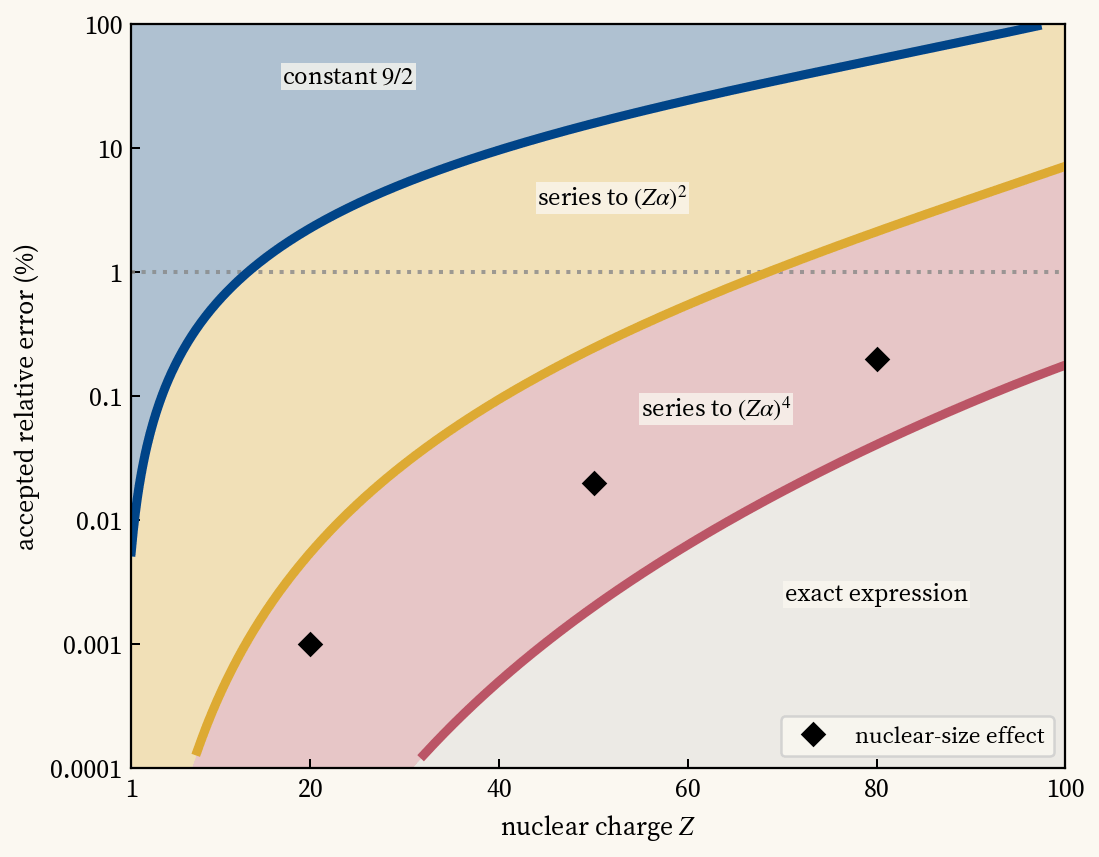

The static dipole polarizability $\alpha_d$ of a one-electron ion in its ground state is $\tfrac92 Z^{-4}a_0^3$ in Schrödinger theory, with $Z$ the nuclear charge and $a_0$ the Bohr radius. The Dirac equation for a fixed point nucleus makes the prefactor depend on $Z\alpha$, where $\alpha\approx1/137$ is the fine-structure constant:

$$\frac{Z^4\alpha_d}{a_0^3}=\frac92\left[1-\frac{28}{27}(Z\alpha)^2+\frac{31+2\pi^2}{432}(Z\alpha)^4+\dots\right].$$

How much of this do you need? Choose an ion and an error that you can accept. The band containing that point in the figure names the shortest formula that will do. Each curve is the error of one truncation, relative to the exact Dirac result.

Take a tolerance of 1%, the dotted line. The constant $9/2$ serves only up to $Z\alpha\approx0.1$, where the blue curve crosses. One correction term extends the range a long way. Read the charge at which the yellow curve crosses the dotted line and divide it by 137: the result is very nearly $\tfrac12$.

The coefficients explain this reach. The first term that the quadratic formula omits has the coefficient $(31+2\pi^2)/432\approx0.117$, about nine times smaller than $28/27$. At $Z\alpha=\tfrac12$ it contributes $0.117/16\approx0.0073$ to the bracket. The bracket itself has fallen to about $1-0.259+0.007=0.748$, so the relative error is $0.0073/0.748\approx0.98\%$. The division matters. Setting the omitted term alone equal to 1% would put the limit at $Z\approx74$, several charges beyond the crossing in the figure. An error estimate for a shrinking quantity has to be compared with what is left of it.

A stricter tolerance costs less range than one might fear. Since the error of the quadratic formula grows roughly as $Z^4$, a tenfold smaller tolerance should divide the permitted charge by about $10^{1/4}\approx1.8$. Follow the yellow curve down to 0.1% to test this. For the constant, whose error starts as $Z^2$, the same demand divides the range by about 3.2.

With the $(Z\alpha)^4$ term included, the 1% question disappears: the lowest curve stays below the dotted line across the whole plot. Whether still more accuracy is useful depends on the nucleus. The diamonds show, for three ions, how much $\alpha_d$ changes when the point charge is replaced by a uniformly charged sphere of realistic size. Compare each diamond with the curves above and below it. At $Z=80$ the quadratic formula errs by about ten times the size effect, while the quartic formula errs by only about a fifth of it. The same ordering holds at the other two charges. For these ions the quartic series is therefore already more faithful to the point-nucleus model than that model is to the ion. At $Z=80$ the terms missing from the quartic formula would raise $\alpha_d$ by 0.04%, and nuclear size raises it by a further 0.2%. Going on to the exact expression thus closes only about a sixth of the gap to the extended-nucleus value. The larger gain comes from treating nuclear size, along with any recoil and radiative corrections of comparable size.

Hydrogen shows the same principle at the left edge. There the blue curve starts below 0.01%, but the finite proton mass, absent from the model, raises $\alpha_d$ by about 0.16%. Recoil must be included before the first relativistic term is worth adding.

For 1% accuracy within the point-nucleus model, then, use $9/2$ up to $Z\alpha\approx0.1$ and

$$\alpha_d\approx\frac92\left[1-\frac{28}{27}(Z\alpha)^2\right]\frac{a_0^3}{Z^4}$$

up to $Z\alpha\approx\tfrac12$. Beyond that, the quartic term is enough as far as $Z=100$, where the plot ends.